# The Dirac operator $K$ and the $n=2$ levels of hydrogen

**My first calculation below is wrong.** I leave the factor $\beta$ out of $K$, treat what remains as conserved, and reach a false $n=2$ spectrum. Equations that depend on this slip carry the label W.

## Conventions and groundwork

I take $H=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+V(r)$ in the Dirac representation,

$$
\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad
\boldsymbol\Sigma=\begin{pmatrix}\boldsymbol\sigma&0\\0&\boldsymbol\sigma\end{pmatrix}.
$$

The total angular momentum is $\mathbf J=\mathbf L+\hbar\boldsymbol\Sigma/2$, and parity is $\beta$ times the inversion $\mathbf r\to-\mathbf r$. For hydrogen I assume a fixed point nucleus and no radiation field. Then $m$ is the electron mass and $V=-\hbar c\,a/r$, where $a$ is the fine-structure constant, with $1/a$ = 137.036. Bound-state energies include the rest energy, $0<E<mc^2$.

On two-component spinors I define $k=\boldsymbol\sigma\cdot\mathbf L+\hbar$. From $(\boldsymbol\sigma\cdot\mathbf L)^2=L^2-\hbar\,\boldsymbol\sigma\cdot\mathbf L$ and $J^2=L^2+\hbar\,\boldsymbol\sigma\cdot\mathbf L+3\hbar^2/4$ I get

$$
k^2=J^2+\frac{\hbar^2}{4},\qquad L^2=k(k-\hbar).\tag{1}
$$

I label the spinor spherical harmonics by $k\,\Omega_\kappa=-\kappa\hbar\,\Omega_\kappa$, suppressing $m_j$. Since $\boldsymbol\sigma\cdot\mathbf L$ has the value $\hbar[j(j+1)-l(l+1)-3/4]$,

$$
\kappa=\begin{cases}-(l+1),&j=l+\tfrac12,\\ l,&j=l-\tfrac12,\end{cases}\qquad
|\kappa|=j+\tfrac12,\qquad \kappa(\kappa+1)=l(l+1).\tag{2}
$$

Multiplying $(E-H)\psi=0$ from the left by $E-V+c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2$ gives

$$
\left[(E-V)^2-m^2c^4-c^2p^2+i\hbar c\,V'\,\boldsymbol\alpha\cdot\hat{\mathbf r}\right]\psi=0,
$$

where a prime means $\partial/\partial r$. For hydrogen, with $u=r\psi$ and $q=\sqrt{m^2c^4-E^2}/\hbar c$, this becomes

$$
-u''+\frac{M}{r^2}u-\frac{2aE}{\hbar c\,r}u=-q^2u,\qquad
M=\frac{L^2}{\hbar^2}-a^2-ia\,\boldsymbol\alpha\cdot\hat{\mathbf r}.\tag{3}
$$

Where $M$ acts as a number $\lambda(\lambda+1)$ with $\lambda>-1/2$, this is the radial Coulomb equation. I keep the solution that starts as $r^{\lambda+1}$. It is normalisable when $aE/(\hbar cq)$ equals $N=\nu+\lambda+1$ with $\nu=0,1,\dots$, so

$$
E=\frac{mc^2}{\sqrt{1+a^2/N^2}}.\tag{4}
$$

Both calculations will give $N=n-w+\sqrt{w^2-a^2}$, with different $w$. Expanding (4) for this form yields

$$
\frac{E}{mc^2}=1-\frac{a^2}{2n^2}-\frac{a^4}{2n^4}\left(\frac nw-\frac34\right)+O(a^6).\tag{5}
$$

## The wrong attempt

I write $K_0=\boldsymbol\Sigma\cdot\mathbf L+\hbar=\operatorname{diag}(k,k)$ and take it for the conserved operator:

$$
[K_0,H]=0,\qquad K_0\psi=-\kappa\hbar\,\psi.\tag{W1}
$$

The upper and lower pairs of components are then both proportional to $\Omega_\kappa$, so all four components have the same $l$. The operator $\boldsymbol\alpha\cdot\hat{\mathbf r}$ is odd under inversion and has no matrix elements between states of equal $l$. Projecting (3) onto my subspace therefore leaves $\lambda(\lambda+1)=l(l+1)-a^2$. With $n=\nu+l+1$,

$$
\lambda=-\tfrac12+\sqrt{\left(l+\tfrac12\right)^2-a^2},\qquad w=l+\tfrac12.\tag{W2}
$$

For $n=2$, equation (5) gives, through order $a^4$,

$$
E(2p_{3/2})=E(2p_{1/2}),\qquad E(2p)-E(2s)=\frac{mc^2a^4}{12}.\tag{W3}
$$

My wrong answer is thus an unsplit $2p$ level lying 0.121 meV above $2s$.

## The symptom

The energies contain no $j$. I started with a spin-1/2 particle in an electric field and obtained no spin-orbit splitting. In fact (3) without its last term in $M$ is the Klein–Gordon equation, and I have computed its spectrum.

Substituting my solution back into the unprojected equation (3) settles the matter. It leaves the residual

$$
-\frac{ia}{r^2}\,\boldsymbol\alpha\cdot\hat{\mathbf r}\,u .
$$

This has the opposite sign under inversion from every other term, so nothing can cancel it. Because $(\boldsymbol\alpha\cdot\hat{\mathbf r})^2=1$, setting it to zero forces $u=0$. No hydrogen eigenstate has the form I assumed.

## The faulty line

The fault is (W1). For $\mathbf A=\mathbf p$ or $\mathbf A=\hat{\mathbf r}$,

$$
\mathbf L\cdot\mathbf A=\mathbf A\cdot\mathbf L=0,\qquad
\mathbf L\times\mathbf A+\mathbf A\times\mathbf L=2i\hbar\,\mathbf A.
$$

The Pauli product rule then gives $\{\boldsymbol\sigma\cdot\mathbf L,\boldsymbol\sigma\cdot\mathbf A\}=-2\hbar\,\boldsymbol\sigma\cdot\mathbf A$, and hence

$$
\{k,\boldsymbol\sigma\cdot\mathbf A\}=0,\qquad \{K_0,\boldsymbol\alpha\cdot\mathbf A\}=0.\tag{6}
$$

So $K_0$ *anticommutes* with the kinetic term. It commutes with $\beta$ and $V(r)$, which leaves

$$
[K_0,H]=2c\,K_0\,\boldsymbol\alpha\cdot\mathbf p.
$$

This is not zero, since $K_0$ is invertible by (1) and $(\boldsymbol\alpha\cdot\mathbf p)^2=p^2$.

## The mended derivation

The matrix $\beta$ also anticommutes with $\boldsymbol\alpha\cdot\mathbf p$, so I restore it:

$$
K=\beta(\boldsymbol\Sigma\cdot\mathbf L+\hbar)=\operatorname{diag}(k,-k).
$$

The two sign changes now cancel:

$$
K\,\boldsymbol\alpha\cdot\mathbf p=-\beta\,\boldsymbol\alpha\cdot\mathbf p\,K_0=\boldsymbol\alpha\cdot\mathbf p\,K.
$$

Since $K$ also commutes with $\beta$ and $V(r)$, I have $[K,H]=0$ for any central $V$. It commutes with $\mathbf J$ because $\boldsymbol\Sigma\cdot\mathbf L$ and $\beta$ are rotational scalars. It commutes with parity because $\mathbf L$ is even under inversion and $\boldsymbol\Sigma$ commutes with $\beta$. From $\beta^2=1$ and (1),

$$
K^2=J^2+\frac{\hbar^2}{4}.
$$

The condition $K\psi=-\kappa\hbar\,\psi$ requires opposite values of $k$ in the two pairs:

$$
\psi=\frac1r\begin{pmatrix}G(r)\,\Omega_\kappa\\ iF(r)\,\Omega_{-\kappa}\end{pmatrix}.
$$

The relations (2) hold with $l$ belonging to the upper pair. The lower pair has orbital quantum number $2j-l$, and the state has parity $(-1)^l$.

By (6), $\boldsymbol\sigma\cdot\hat{\mathbf r}$ reverses $\kappa$, and I choose phases so that $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_\kappa=-\Omega_{-\kappa}$. The term I lost now acts within the subspace. On the column $(G,F)$,

$$
M=\begin{pmatrix}\kappa(\kappa+1)-a^2&-a\\ a&\kappa(\kappa-1)-a^2\end{pmatrix}.
$$

Its eigenvalues are $\gamma(\gamma\pm1)$ with $\gamma=\sqrt{\kappa^2-a^2}>1/2$, so $\lambda=\gamma$ or $\lambda=\gamma-1$. Thus $N=n_r+\gamma$ with $n_r=0,1,\dots$, and with $n=n_r+|\kappa|$,

$$
w=|\kappa|=j+\tfrac12.\tag{7}
$$

I still have to check these candidates against the first-order equation. Using $\boldsymbol\sigma\cdot\mathbf p=\boldsymbol\sigma\cdot\hat{\mathbf r}\,(-i\hbar\,\partial_r+i\,\boldsymbol\sigma\cdot\mathbf L/r)$, it reads

$$
G'+\frac{\kappa}{r}G=\frac{E-V+mc^2}{\hbar c}F,\qquad
F'-\frac{\kappa}{r}F=-\frac{E-V-mc^2}{\hbar c}G.\tag{8}
$$

For $n_r=0$ both functions are multiples of $r^\gamma e^{-qr}$. The first equation then demands $F/G=(\gamma+\kappa)/a=-\hbar cq/(E+mc^2)$, which requires $\kappa<0$. The $n=2$ states are therefore $\kappa=\pm1$ with $n_r=1$, and $\kappa=-2$ with $n_r=0$.

With $\rho=2qr$ and $\epsilon=E/mc^2$, all three satisfy (8) in the form

$$
\begin{pmatrix}G\\F\end{pmatrix}\propto\rho^\gamma e^{-\rho/2}
\begin{pmatrix}\sqrt{1+\epsilon}\,(P-n_r)\\-\sqrt{1-\epsilon}\,(P+n_r)\end{pmatrix},\qquad
P=\left(\sqrt{N^2+a^2}-\kappa\right)\left(1-\frac{n_r\rho}{2\gamma+1}\right).
$$

## The size of the error

At fixed $a$, equation (4) makes $E$ proportional to $m$, so the Hellmann–Feynman theorem gives $\langle\beta\rangle=\epsilon$. The lower pair therefore carries the probability $(1-\epsilon)/2$, which is 3.33 × 10⁻⁶ for the $n=2$, $j=1/2$ states. On this part of the state $K_0$ has the value $+\kappa\hbar$, opposite to the one in (W1).

By (5), both calculations share the Bohr term $-mc^2a^2/8$, equal to −3.40 eV, so the error first appears at order $a^4$. I tabulate the shift $\Delta=E-mc^2(1-a^2/8)$ from (4), using (W2) for the wrong value and (7) for the correct one.

| Level | $\kappa$ | Wrong $\Delta$ (meV) | Correct $\Delta$ (meV) | Wrong minus correct (meV) | Leading error in units of $mc^2a^4$ |
|---|---|---|---|---|---|
| $2s_{1/2}$ | $-1$ | -0.1472 | -0.0566 | -0.0906 | $-1/16$ |
| $2p_{1/2}$ | $+1$ | -0.0264 | -0.0566 | 0.0302 | $+1/48$ |
| $2p_{3/2}$ | $-2$ | -0.0264 | -0.0113 | -0.0151 | $-1/96$ |

The correct spectrum has $2s_{1/2}$ and $2p_{1/2}$ degenerate, with $2p_{3/2}$ above them by 0.0453 meV, or $mc^2a^4/32$ to leading order. Omitting $\beta$ erases this splitting of the $2p$ level and opens a false gap of 0.121 meV between the two $j=1/2$ states. It overstates the total width of the $n=2$ multiplet by a factor of 2.67, which is $8/3$ to leading order.

The wrong $2p$ curve runs between the two correct levels, and the wrong $2s$ curve below both, when I plot $\Delta/(mc^2a^4)$ from (4) for $n=2$ and treat $a$ as a free coupling. Near the hydrogen value $a$ = 0.00730 all four curves are flat, so the $a^4$ term of (5) accounts for the error. At stronger coupling the wrong $2s$ level drops steeply towards $a=1/2$, beyond which (W2) gives no real $\lambda$ for $l=0$, while the correct curves change little.

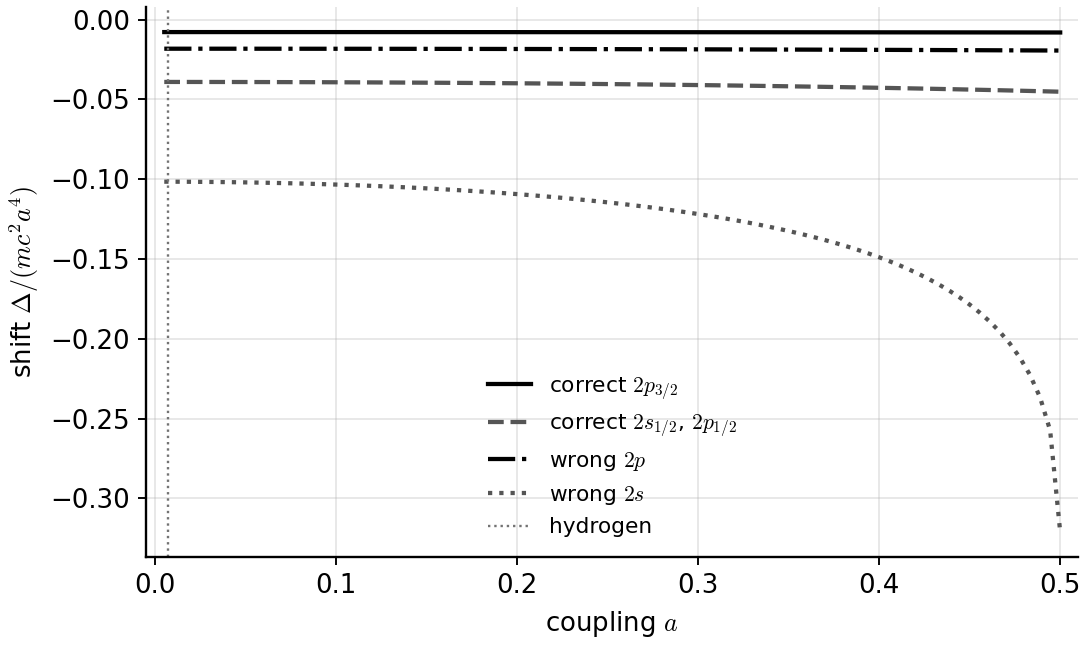

